## Suppression of Mg ionisation by negative polarisation charge

A composition gradient along the polar axis of a polar semiconductor produces a fixed volume charge. Where this charge is negative, a neutral layer without donors must contain holes to balance it, and these holes also occupy the Mg acceptors. We derive the hole density and the ionised Mg density of such a layer, show that the ionised density falls as the bound charge grows, and obtain the limit of large bound charge with bounds on its error.

### Premises and conventions

The layer is Al$_x$Ga$_{1-x}$N and occupies $0\le z\le d$. It is Ga-polar, meaning that the growth direction $+z$ is along the $+c$ axis of the wurtzite crystal. All quantities depend on $z$ alone. The elementary charge is $q>0$, energies are electron energies, and $k_B$ is Boltzmann's constant. The model has the following premises.

1. **Polarisation.** The Al fraction falls linearly from $x_0$ at $z=0$ to zero at $z=d$. The $z$ component of the polarisation at zero electric field, spontaneous and piezoelectric parts together, is assumed to be $P=P_{\mathrm{GaN}}-bx$ with a constant $b>0$.
2. **Material parameters.** The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, the hole mass $m_h$, the Mg density $N_A$ and the acceptor binding energy $\Delta_A$ are uniform. At zero electrostatic potential the valence-band edge $E_{v0}(z)$ is linear in $z$. The parameters $b$, $m_h$ and $\Delta_A$ do not depend on temperature.
3. **Equilibrium.** The layer is at temperature $T$ and exchanges holes with a reservoir, such as a contact, so that it has a single Fermi level $E_F$.
4. **Charges.** The charges present are holes, ionised Mg acceptors and the bound polarisation charge. The donor density is $N_D=0$, and conduction electrons are left out.
5. **Holes.** The valence band is parabolic with density-of-states mass $m_h$, and the holes are non-degenerate.
6. **Acceptors.** The Mg atoms are independent acceptors. Each is either ionised, with charge $-q$ and one state, or neutral, with one hole bound in any of $g$ states of equal energy.
7. **Quasi-neutrality.** The layer has an interior region free of the space charge at its two ends. The results refer to this region.

### The bound charge of the grade

The electric displacement is $D=-\varepsilon\,d\phi/dz+P$, where $\phi$ is the electrostatic potential. Gauss's law equates $dD/dz$ to the charge density of the holes and ionised acceptors, $q(p-N_A^-)$. Moving $dP/dz$ to the side of the sources shows that it acts as a charge density $\rho_{\mathrm{pol}}=-dP/dz$. With $x(z)=x_0(1-z/d)$, premise 1 gives

$$
\rho_{\mathrm{pol}}=b\,\frac{dx}{dz}=-\frac{bx_0}{d}\equiv-qN_{\mathrm{pol}},
\qquad
N_{\mathrm{pol}}=\frac{bx_0}{qd}. \tag{1}
$$

The bound charge is uniform and negative, and $N_{\mathrm{pol}}>0$ denotes its magnitude as a number density. Gauss's law becomes Poisson's equation,

$$
\varepsilon\,\frac{d^2\phi}{dz^2}=-q\left(p-N_A^--N_{\mathrm{pol}}\right). \tag{2}
$$

The two negative charges enter Eq. (2) in the same way, but they respond differently to the Fermi level. By Eq. (1), $N_{\mathrm{pol}}$ is fixed by the composition profile. The density $N_A^-$ contains an occupation probability, which we find next.

### Holes and acceptors in equilibrium

The local valence-band edge is $E_v=E_{v0}-q\phi$. A hole of kinetic energy $W$ is an empty electron state at $E_v-W$, and the Fermi–Dirac probability that this state is empty is $1/\{1+\exp[(W+E_F-E_v)/k_BT]\}$. The density of states per unit volume, including spin, is $(2m_h/\hbar^2)^{3/2}W^{1/2}/2\pi^2$. Integrating their product with $t=W/k_BT$ and $\xi=(E_v-E_F)/k_BT$ gives

$$
p=N_v\,\mathcal F_{1/2}(\xi),\qquad
\mathcal F_{1/2}(\xi)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{t^{1/2}\,dt}{1+e^{t-\xi}},\qquad
N_v=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{3}
$$

Non-degeneracy means $e^{\xi}\ll1$. The 1 in the denominator is then dropped, and since $\int_0^\infty t^{1/2}e^{-t}dt=\sqrt\pi/2$,

$$
p=N_v\,e^{\xi}. \tag{4}
$$

Premise 5 therefore requires $p\ll N_v$.

The acceptor level lies at $E_A=E_v+\Delta_A$. Give the ionised state the statistical weight 1. Making the acceptor neutral removes an electron from the level $E_A$ and delivers it to the reservoir at $E_F$, so each neutral state has the grand-canonical weight $\exp[(E_A-E_F)/k_BT]$. The partition sum of one acceptor is $1+g\exp[(E_A-E_F)/k_BT]$, and the probability of the ionised state is its reciprocal. For independent acceptors,

$$
N_A^-=\frac{N_A}{1+g\exp(\Delta_A/k_BT+\xi)}. \tag{5}
$$

Equation (4) eliminates $\xi$ through $e^\xi=p/N_v$:

$$
N_A^-=\frac{KN_A}{p+K},\qquad
K=\frac{N_v}{g}\,e^{-\Delta_A/k_BT}. \tag{6}
$$

An equivalent form is

$$
\frac{p\,N_A^-}{N_A-N_A^-}=K, \tag{7}
$$

which is the law of mass action for $\mathrm{Mg}^0\rightleftharpoons\mathrm{Mg}^-+h^+$. The constant $K$ has the dimension of a density and equals the hole density at which half the acceptors are ionised. Equation (6) contains the total hole density, so holes drawn from the reservoir by the bound charge lower the ionised fraction just as holes released by other acceptors do.

### The neutral solution

Choose the potential such that $q\phi(z)=E_{v0}(z)+\text{constant}$. The uniform electric field then cancels the slope of the band edge caused by the grade, so $E_v$, $p$ and $N_A^-$ are independent of $z$. Because $E_{v0}$ is linear, $d^2\phi/dz^2=0$, and Eq. (2) is satisfied if the constant is chosen to make

$$
p=N_{\mathrm{pol}}+N_A^-. \tag{8}
$$

This is the state of the interior region in premise 7. Inserting Eq. (6) gives $(p-N_{\mathrm{pol}})(p+K)=KN_A$, or

$$
p^2-(N_{\mathrm{pol}}-K)\,p-K(N_{\mathrm{pol}}+N_A)=0. \tag{9}
$$

The product of the two roots is $-K(N_{\mathrm{pol}}+N_A)<0$. One root is therefore positive and the other negative, and the hole density is the positive one. The discriminant is

$$
(N_{\mathrm{pol}}-K)^2+4(N_{\mathrm{pol}}+N_A)K=(N_{\mathrm{pol}}+K)^2+4KN_A\equiv R^2,
$$

with $R>0$, so that

$$
\boxed{\,p=\frac12\left\{N_{\mathrm{pol}}-K+\sqrt{(N_{\mathrm{pol}}+K)^2+4KN_A}\right\}.} \tag{10}
$$

Subtracting $N_{\mathrm{pol}}$ gives $N_A^-=(R-N_{\mathrm{pol}}-K)/2$. Multiplying numerator and denominator by $R+N_{\mathrm{pol}}+K$ turns this into

$$
N_A^-=\frac{2KN_A}{N_{\mathrm{pol}}+K+\sqrt{(N_{\mathrm{pol}}+K)^2+4KN_A}}. \tag{11}
$$

Two further relations will be needed. The first follows from Eqs. (6) and (8), and the second from the expression for $N_A^-$ just before Eq. (11):

$$
N_A^-\left(N_A^-+N_{\mathrm{pol}}+K\right)=KN_A,
\qquad
R=2N_A^-+N_{\mathrm{pol}}+K=p+K+N_A^-. \tag{12}
$$

As a reference we take an ungraded layer with the same $K$ and $N_A$. There $N_{\mathrm{pol}}=0$, and the hole density and the ionised density share the value

$$
p_0=\tfrac12\left(\sqrt{K^2+4KN_A}-K\right),\qquad p_0(p_0+K)=KN_A. \tag{13}
$$

For $N_A\gg K$ this reduces to $p_0\simeq\sqrt{KN_A}$.

### Suppression of the ionisation

Differentiate the first of Eqs. (12) with respect to $N_{\mathrm{pol}}$ at fixed $K$ and $N_A$. The result is $R\,\partial N_A^-/\partial N_{\mathrm{pol}}+N_A^-=0$. Together with Eq. (8) it gives

$$
\frac{\partial N_A^-}{\partial N_{\mathrm{pol}}}=-\theta,\qquad
\frac{\partial p}{\partial N_{\mathrm{pol}}}=1-\theta,\qquad
\theta\equiv\frac{N_A^-}{R}. \tag{14}
$$

Since $R>2N_A^-$ by Eq. (12), $0<\theta<\tfrac12$. The ionised density thus decreases strictly with $N_{\mathrm{pol}}$, while the hole density increases. Of each added unit of negative bound charge, the fraction $1-\theta$ is balanced by free holes and the fraction $\theta$ by the neutralisation of acceptors. Integrating Eq. (14) from zero to $N_{\mathrm{pol}}$ yields

$$
p_0+\tfrac12N_{\mathrm{pol}}<p<p_0+N_{\mathrm{pol}}. \tag{15}
$$

Adding the bound density to the hole density of the ungraded layer therefore overestimates $p$.

Define the suppression ratio $s$ as the ionised density in the grade divided by that in the reference layer. Equation (6), applied to both, gives

$$
s=\frac{N_A^-}{p_0}=\frac{p_0+K}{p+K}<1. \tag{16}
$$

In terms of energies, Eq. (4) gives $E_F-E_v=k_BT\ln(N_v/p)$. The grade moves the Fermi level down by $k_BT\ln(p/p_0)$ relative to both the band edge and the acceptor level, which lowers the probability that the level holds an electron.

The bound density needed for a given $s$ follows on putting $N_A^-=sp_0$ in Eq. (12) and replacing $KN_A$ by $p_0(p_0+K)$:

$$
N_{\mathrm{pol}}=\frac{p_0+K}{s}-K-sp_0. \tag{17}
$$

In particular, the ionisation is halved at $N_{\mathrm{pol}}=\tfrac32p_0+K$.

### The limit of large bound charge

Introduce the dimensionless parameters

$$
\kappa=\frac{K}{N_{\mathrm{pol}}},\qquad
\lambda=\frac{KN_A}{N_{\mathrm{pol}}^2}. \tag{18}
$$

The bracket in the first of Eqs. (12) exceeds $N_{\mathrm{pol}}$, so $N_A^-<KN_A/N_{\mathrm{pol}}=\lambda N_{\mathrm{pol}}$. By Eq. (8),

$$
1<\frac{p}{N_{\mathrm{pol}}}<1+\lambda. \tag{19}
$$

Dividing the first of Eqs. (12) by $N_A^-N_{\mathrm{pol}}$ gives

$$
\frac{KN_A/N_{\mathrm{pol}}}{N_A^-}=1+\kappa+\frac{N_A^-}{N_{\mathrm{pol}}},
$$

and the last term lies between 0 and $\lambda$. Hence

$$
1+\kappa<\frac{KN_A/N_{\mathrm{pol}}}{N_A^-}<1+\kappa+\lambda. \tag{20}
$$

The inequalities (19) and (20) hold for all positive $N_{\mathrm{pol}}$, $K$ and $N_A$. When $\kappa$ and $\lambda$ are both small, they give

$$
\boxed{\,p\simeq N_{\mathrm{pol}},\qquad N_A^-\simeq\frac{KN_A}{N_{\mathrm{pol}}}
\qquad\left(N_{\mathrm{pol}}^2\gg KN_A,\quad N_{\mathrm{pol}}\gg K\right).} \tag{21}
$$

The two conditions have separate roles. The condition $\lambda\ll1$ makes the acceptors' share of the holes small, so that the bound charge sets $p$. The condition $\kappa\ll1$ then makes $p\gg K$, so that Eq. (6) gives an ionised fraction $N_A^-/N_A\simeq K/N_{\mathrm{pol}}$, which is small and independent of the Mg density. Because $\lambda=\kappa N_A/N_{\mathrm{pol}}$, the first condition implies the second whenever $N_A\ge N_{\mathrm{pol}}$. If also $N_A\gg K$, then $p_0\simeq\sqrt{KN_A}$, and the suppression ratio is $s\simeq\sqrt{KN_A}/N_{\mathrm{pol}}=\sqrt\lambda$.

### Temperature dependence

By premise 2, temperature enters Eq. (10) through $K\propto T^{3/2}e^{-\Delta_A/k_BT}$. With $\beta=1/k_BT$, this gives $-d\ln K/d\beta=\Delta_A+\tfrac32k_BT$. Differentiating the first of Eqs. (12) with respect to $K$ gives $R\,\partial N_A^-/\partial K=N_A-N_A^-$. Multiplying by $K$ and using Eq. (7), we find

$$
K\frac{\partial p}{\partial K}=K\frac{\partial N_A^-}{\partial K}=\frac{p\,N_A^-}{R}.
$$

The apparent activation energies of the two densities are therefore

$$
E_p\equiv-\frac{d\ln p}{d\beta}=\theta\left(\Delta_A+\tfrac32k_BT\right),\qquad
E_{\mathrm{ion}}\equiv-\frac{d\ln N_A^-}{d\beta}=\frac{p}{R}\left(\Delta_A+\tfrac32k_BT\right). \tag{22}
$$

In the reference layer with $N_A\gg K$, both $\theta$ and $p/R$ approach $\tfrac12$. In the limit (21), $R\simeq N_{\mathrm{pol}}$, so $\theta\simeq\lambda$ and $p/R\simeq1$. The activation energy of the hole density then tends to zero with $\lambda$, while that of the ionised density tends to the full value $\Delta_A+\tfrac32k_BT$.

### The length scale of quasi-neutrality

Let an end of the layer disturb the neutral potential by $\delta\phi$, with $|q\,\delta\phi|\ll k_BT$. The band edge shifts by $-q\,\delta\phi$, and Eqs. (4) and (6) give, to first order,

$$
\delta p=-\frac{q\,\delta\phi}{k_BT}\,p,\qquad
\delta N_A^-=-\frac{N_A^-}{p+K}\,\delta p.
$$

The bound charge does not change. Equation (2) becomes $d^2\delta\phi/dz^2=\delta\phi/L^2$, with

$$
\frac{1}{L^2}=\frac{q^2p}{\varepsilon k_BT}\left(1+\frac{N_A^-}{p+K}\right). \tag{23}
$$

A small disturbance decays into the layer exponentially over the length $L$. For such disturbances premise 7 is met when $d\gg L$, at points several lengths $L$ from either end.

### Numerical illustration

Consider a Ga-polar grade from $x_0=$ 0.3 to GaN, of thickness 100 nm, with a Mg density of 1.0 × 10¹⁹ cm$^{-3}$ at 300 K. We assume the model parameters $b=$ 0.08 C/m$^2$, $\Delta_A=$ 0.2 eV, $g=$ 4 and a hole mass of 1.5 free-electron masses. For $\varepsilon_r$ we take 10.4, the static dielectric constant of GaN parallel to the $c$ axis (compiled value, Ioffe Institute), and assume it throughout the grade. The results below belong to this model.

Equation (1) gives $N_{\mathrm{pol}}=$ 1.50 × 10¹⁸ cm$^{-3}$. Equations (3) and (6) give $N_v=$ 4.61 × 10¹⁹ cm$^{-3}$ and $K=$ 5.03 × 10¹⁵ cm$^{-3}$. The bound density exceeds the value 3.38 × 10¹⁷ cm$^{-3}$ at which Eq. (17) halves the ionisation. The parameters of Eq. (18) are $\kappa=$ 0.00336 and $\lambda=$ 0.0224, so both conditions of Eq. (21) are met. Equations (4), (10), (11), (13) and (22) give the following values.

| Quantity | Ungraded reference | Grade |
|---|---|---|
| $p$ (cm$^{-3}$) | 2.22 × 10¹⁷ | 1.53 × 10¹⁸ |
| $N_A^-$ (cm$^{-3}$) | 2.22 × 10¹⁷ | 3.28 × 10¹⁶ |
| Ionised fraction of Mg (%) | 2.22 | 0.328 |
| $E_F-E_v$ (meV) | 138.0 | 88.0 |
| $E_p$ (meV) | 118.0 | 5.0 |
| $E_{\mathrm{ion}}$ (meV) | 118.0 | 233.0 |

The solution is consistent with premises 5 and 7. Equation (23) gives $L=$ 3.08 nm, so that $d/L=$ 32. The ratio $p/N_v$ is 0.033, and solving Eq. (8) with the Fermi–Dirac density (3) and the occupation (5), in place of the non-degenerate form (4), lowers $N_A^-$ by 1.1 %.

The limiting form $KN_A/N_{\mathrm{pol}}$ gives 3.36 × 10¹⁶ cm$^{-3}$. This exceeds the value from Eq. (11) by 2.52 %, within the bound $\kappa+\lambda=$ 2.58 % of Eq. (20). The hole density exceeds $N_{\mathrm{pol}}$ by 2.19 %, within the bound $\lambda=$ 2.24 % of Eq. (19).

Relative to the ungraded layer, the bound charge moves the Fermi level 49.9 meV towards the valence band. It multiplies the hole density by 6.90 and reduces the ionised Mg density to the fraction $s=$ 0.148 of its reference value, so that ionised Mg balances 2.14 % of the holes in the grade and the polarisation charge balances the rest.

How much bound charge does it take to suppress the ionisation? The plot shows $p$ and $N_A^-$ from Eqs. (10) and (11) against $N_{\mathrm{pol}}$, at fixed $N_A=$ 1.0 × 10¹⁹ cm$^{-3}$ and $T=$ 300 K: both stay near the reference value $p_0$ while $N_{\mathrm{pol}}\ll p_0$, and the ionised density is halved at $N_{\mathrm{pol}}=$ 3.38 × 10¹⁷ cm$^{-3}$. Beyond this point the curves approach the straight lines of slope $+1$ and $-1$ given by Eq. (21), and the present grade, at 1.50 × 10¹⁸ cm$^{-3}$, lies in that limiting regime.

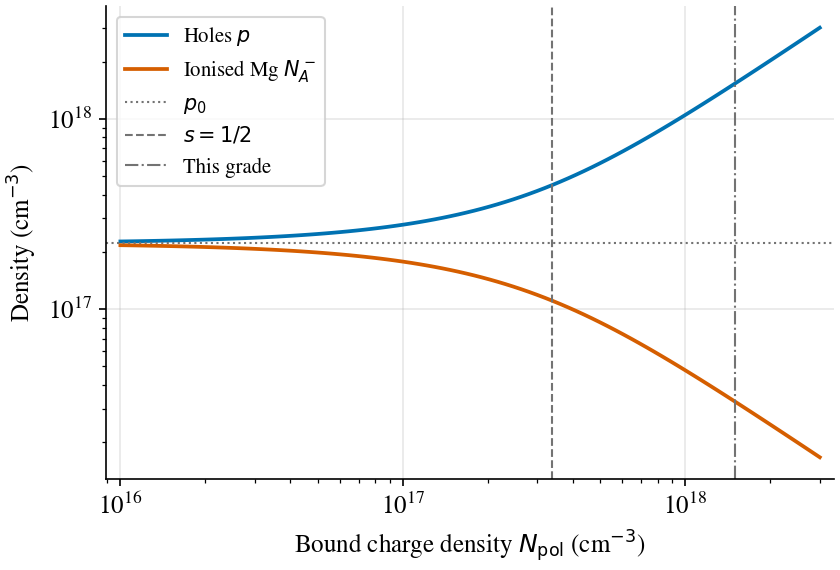

